\section*{Recombination in a green InGaN well from its efficiency peak}

A model green InGaN well holds equal, uniform sheet densities $n$ of electrons and holes at fixed temperature. All injected carriers recombine in it, so at current density $J$
\begin{equation}
\dot n=\frac{J}{q}-R,\qquad R=Bn^2+N(n),
\end{equation}
where $q$ is the elementary charge and the nonradiative rate $N$ is differentiable and increasing. The polarisation field, and with it the electron--hole overlap, is taken as independent of $n$, and the radiative coefficient $B$ is taken as constant. In steady state $R=J/q$, and the internal efficiency is $\eta=Bn^2/R$. The mean lifetime is $\bar\tau=n/R$; small disturbances decay with the differential lifetime $\tau_d=dn/dR$.

These data are made for the exercise, with independent standard errors:
\begin{center}
\begin{tabular}{lll}
Quantity & Value & Error\\ \hline
Peak position $J_*$ & $2.1\,\mathrm{A/cm^2}$ & 10\%\\
Peak efficiency $\eta_*$ & $0.38$ & 5\%\\
$\tau_d$ at the peak, $\tau_*$ & $42$ ns & 3\%\\
$\tau_d$ as $J\to0$, $\tau_0$ & $520$ ns & 5\%
\end{tabular}
\end{center}

\subsection*{The peak}

\emph{Predict: can you find $B$ without knowing $N$?}

Differentiating $\ln\eta$ gives
\begin{equation}
\frac{d\ln\eta}{d\ln n}=2-\frac{n}{R}\frac{dR}{dn}=2-\frac{\bar\tau}{\tau_d}.
\end{equation}
This vanishes at the peak, so there $\tau_d=\bar\tau/2$, whatever $N$ is. (If field screening made $B$ vary, the 2 would become $2+d\ln B/d\ln n$.) The peak density and $B$ follow:
\begin{equation}
n_*=\frac{2\tau_*J_*}{q},\qquad B=\frac{q\eta_*}{4\tau_*^2J_*}.
\end{equation}

\subsection*{The losses}

Now assume $N=An+Dn^2+Cn^3$, with positive constants describing defect capture, defect-assisted Auger loss and three-carrier Auger loss. In the $D$ process a defect captures one carrier and a second carrier takes the energy.

\emph{Predict: does $D$ shift the peak density?}

It does not: $B/\eta=A/n+B+D+Cn$ is smallest at $n_*^2=A/C$. Since $\tau_0=1/A$, the $A$ and $C$ channels each carry the fraction $a=A\bar\tau=2\tau_*/\tau_0=0.162$ of the peak current. The $D$ channel takes the remainder, $f=1-\eta_*-2a=0.297$. Hence
\begin{equation}
A=\frac1{\tau_0},\qquad C=\frac{1}{\tau_0n_*^2},\qquad D=\frac{qf}{4\tau_*^2J_*}.
\end{equation}

The $A$ and $C$ curves cross at $J_*=2.1\,\mathrm{A/cm^2}$, exactly where $\eta$ peaks, in this plot of each channel's share of the current against $J$ with the four coefficients fixed at their inferred values. Defect capture dominates at low current and three-carrier Auger loss at high current. The $D$ share is $\eta$ times the constant $D/B=0.78$, so it peaks at the same current.

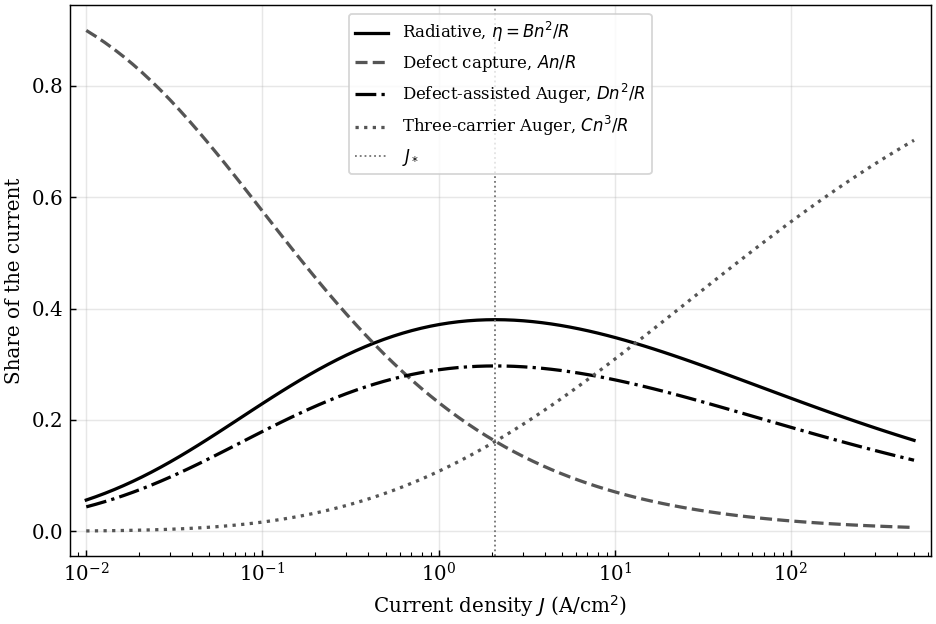

\subsection*{The errors}

Take the error in $J_*$ to be a misplacement $\delta=\Delta\ln J$ of the peak, with $\eta_*$ and $\tau_*$ read at the misplaced current.

\emph{Predict: does $B\propto1/J_*$ then change by $-\delta$?}

With $x=n/n_*$,
\begin{equation}
\frac{J}{J_*}=ax+(1-2a)x^2+ax^3.
\end{equation}
At $x=1$ the first and second derivatives are $2$ and $2+2a$. To first order, therefore, $\Delta x=\delta/2$ and $\Delta\ln\tau_d=-(1+a)\delta/2$, while $\eta$ is stationary. The inferred $\ln B$ changes by $-\delta+(1+a)\delta=a\delta$: the lifetime shift overcompensates.

Add relative reading errors $e_\eta$, $e_*$ and $e_0$ in $\eta_*$, $\tau_*$ and $\tau_0$. Then $\Delta f=-\eta_*e_\eta-2a[e_*-e_0-(1+a)\delta/2]$, and
\begin{equation}
\begin{aligned}
\Delta\ln n_*&=e_*+\tfrac12(1-a)\delta,\\
\Delta\ln A&=-e_0,\\
\Delta\ln B&=e_\eta-2e_*+a\delta,\\
\Delta\ln C&=-e_0-2e_*-(1-a)\delta,\\
\Delta\ln D&=-\frac{\eta_*}{f}e_\eta-2\Bigl(1+\frac af\Bigr)e_*+\frac{2a}{f}e_0+a\Bigl(1+\frac{1+a}{f}\Bigr)\delta.
\end{aligned}
\end{equation}

\emph{Predict: which coefficient is least certain?}

Adding the independent terms in quadrature gives, for the model well:
\begin{center}
\begin{tabular}{lll}
Parameter & Value & Error\\ \hline
$n_*$ & $0.0110\,\mathrm{nm^{-2}}$ & 5.2\%\\
$A$ & $0.00192\,\mathrm{ns^{-1}}$ & 5.0\%\\
$B$ & $0.41\,\mathrm{nm^2/ns}$ & 8.0\%\\
$C$ & $16\,\mathrm{nm^4/ns}$ & 11\%\\
$D$ & $0.32\,\mathrm{nm^2/ns}$ & 15\%
\end{tabular}
\end{center}
The defect-assisted Auger coefficient has the largest relative error: it comes from the remainder $f$, so errors in the other channels' shares enter divided by $f$.